# Largest curvature of a released bilayer strip

## Model and conventions

I model a released strip with layer 1 of indium gallium arsenide and layer 2 of gallium arsenide. Their thicknesses are $h_1,h_2>0$, with $h=h_1+h_2$ fixed, and their Young's moduli along the strip are $E_1,E_2>0$. Unstressed, layer 1 is longer than layer 2 by the strain $e>0$. The curvature $k$ is positive when layer 1 lies on the convex side.

My premises are linear elasticity, small strains, uniaxial stress (the narrow strip), plane sections, a perfect bond, uniform misfit and no external load.

Let $N$ be the force per unit width, compressive in layer 1 and tensile in layer 2. The layer midplanes are $h/2$ apart, so moment balance gives

$$\frac{k}{12}\left(E_1h_1^3+E_2h_2^3\right)=\frac{Nh}{2}.$$

Equal strain on both sides of the interface requires

$$e-\frac{N}{E_1h_1}-\frac{kh_1}{2}=\frac{N}{E_2h_2}+\frac{kh_2}{2}.$$

Eliminating $N$, I get

$$kh=\frac{6e}{3+Q},\qquad Q=\frac{1}{h^2}\left(\frac1{E_1h_1}+\frac1{E_2h_2}\right)\left(E_1h_1^3+E_2h_2^3\right).$$

The largest curvature therefore belongs to the smallest $Q$.

## Wrong attempt: the optimum and the maximum below are false

**W1.** For a fixed sum $E_1h_1+E_2h_2$, the compliance $1/(E_1h_1)+1/(E_2h_2)$ is smallest when the two membrane stiffnesses are equal.

**W2.** So $Q$ is smallest at $E_1h_1=E_2h_2$.

**W3.** With $h$ fixed, this gives $h_1/h=E_2/(E_1+E_2)$. Substituting,

$$Q=\frac{2(h_1^2+h_2^2)}{h^2}=1+\delta^2,\qquad \delta=\frac{E_1-E_2}{E_1+E_2}.$$

**W4.** My supposed maximum is

$$(kh)_{\text{wrong}}=\frac{6e}{4+\delta^2}.$$

For numbers I take $h=$ 100 nm and assume $E_1=$ 70 GPa, $E_2=$ 85 GPa and $e=$ 1%. The attempt then puts the optimum at $h_1=$ 54.8 nm, with $k=$ 149.65 mm$^{-1}$.

## The symptom

I move 1 nm of thickness from layer 1 to layer 2, keeping $h$, $e$ and both moduli. The formula for $kh$ in terms of $Q$ now returns $k=$ 149.88 mm$^{-1}$. That exceeds the supposed maximum, so W4 cannot be the maximum.

## The faulty line

The fault is W2. The minimum in W1 holds at a fixed sum $E_1h_1+E_2h_2$, but at fixed $h$ that sum changes with the split whenever $E_1\ne E_2$. Also, $Q$ contains a second factor, $E_1h_1^3+E_2h_2^3$, which changes with the split too. Minimising one factor under the wrong constraint does not minimise the product.

## Mended derivation

I expand the product in $Q$:

$$h^2Q=h_1^2+h_2^2+\frac{E_1h_1^3}{E_2h_2}+\frac{E_2h_2^3}{E_1h_1}.$$

Subtracting $h^2=h_1^2+h_2^2+2h_1h_2$ leaves a perfect square:

$$h^2(Q-1)=\frac{E_1h_1^3}{E_2h_2}+\frac{E_2h_2^3}{E_1h_1}-2h_1h_2
=\frac{(E_1h_1^2-E_2h_2^2)^2}{E_1E_2h_1h_2}.$$

Hence

$$kh=\frac{6e}{4+S},\qquad S=\frac{(E_1h_1^2-E_2h_2^2)^2}{E_1E_2h_1h_2h^2}\ge 0,$$

and therefore

$$\boxed{kh\le\tfrac32\,e,\quad\text{with equality if and only if }E_1h_1^2=E_2h_2^2.}$$

The bound holds for every positive modulus ratio and thickness ratio under the stated premises. It is attained for any pair of moduli, by the split

$$\frac{h_1}{h}=\frac{\sqrt{E_2}}{\sqrt{E_1}+\sqrt{E_2}}.$$

The condition has a geometric meaning. Measured from the interface towards layer 1, the stiffness-weighted centroid of the section is at

$$\bar z=\frac{E_1h_1^2-E_2h_2^2}{2(E_1h_1+E_2h_2)}.$$

Equality thus places this centroid on the interface. What has to balance is the first moment of stiffness, $Eh^2$, rather than the membrane stiffness $Eh$.

## Size of the error in the model strip

| Quantity | Wrong condition | Mended condition |
|---|---:|---:|
| $h_1$ (nm) | 54.8 | 52.4 |
| $k$ (mm$^{-1}$) | 149.65 | 150.00 |

The slip makes layer 1 too thick by 2.41 nm. The relative shortfall in curvature is

$$1-\frac{(kh)_{\text{wrong}}}{3e/2}=\frac{\delta^2}{4+\delta^2},$$

which is 0.234% here. These figures belong to the model with its assumed moduli and misfit.

The wrong and the mended condition are compared on the curve of $k$ against $h_1$, with $h=$ 100 nm, $E_1=$ 70 GPa, $E_2=$ 85 GPa and $e=$ 1% held fixed. The mended condition marks the top of the curve, while the wrong one lies to its right, where the curve has only just begun to fall.

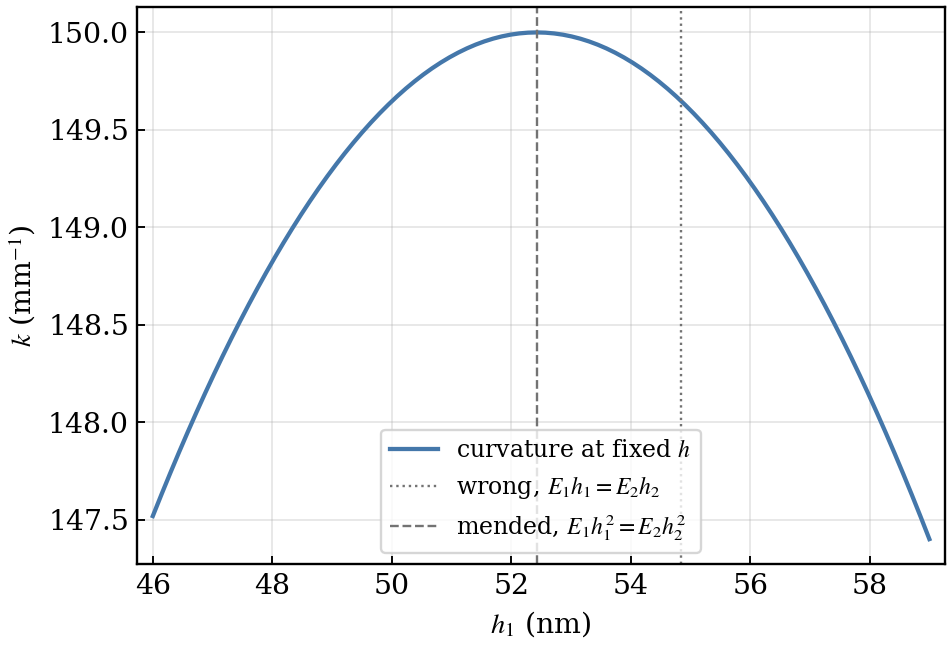

For small $\delta$, the error in $h_1/h$ is $-\delta/4$ to leading order, while the relative curvature shortfall is $\delta^2/4$. The slip therefore enters the layer thickness at first order and the curvature at second order. At $E_1=E_2$ both errors vanish, so a check with equal moduli cannot expose it.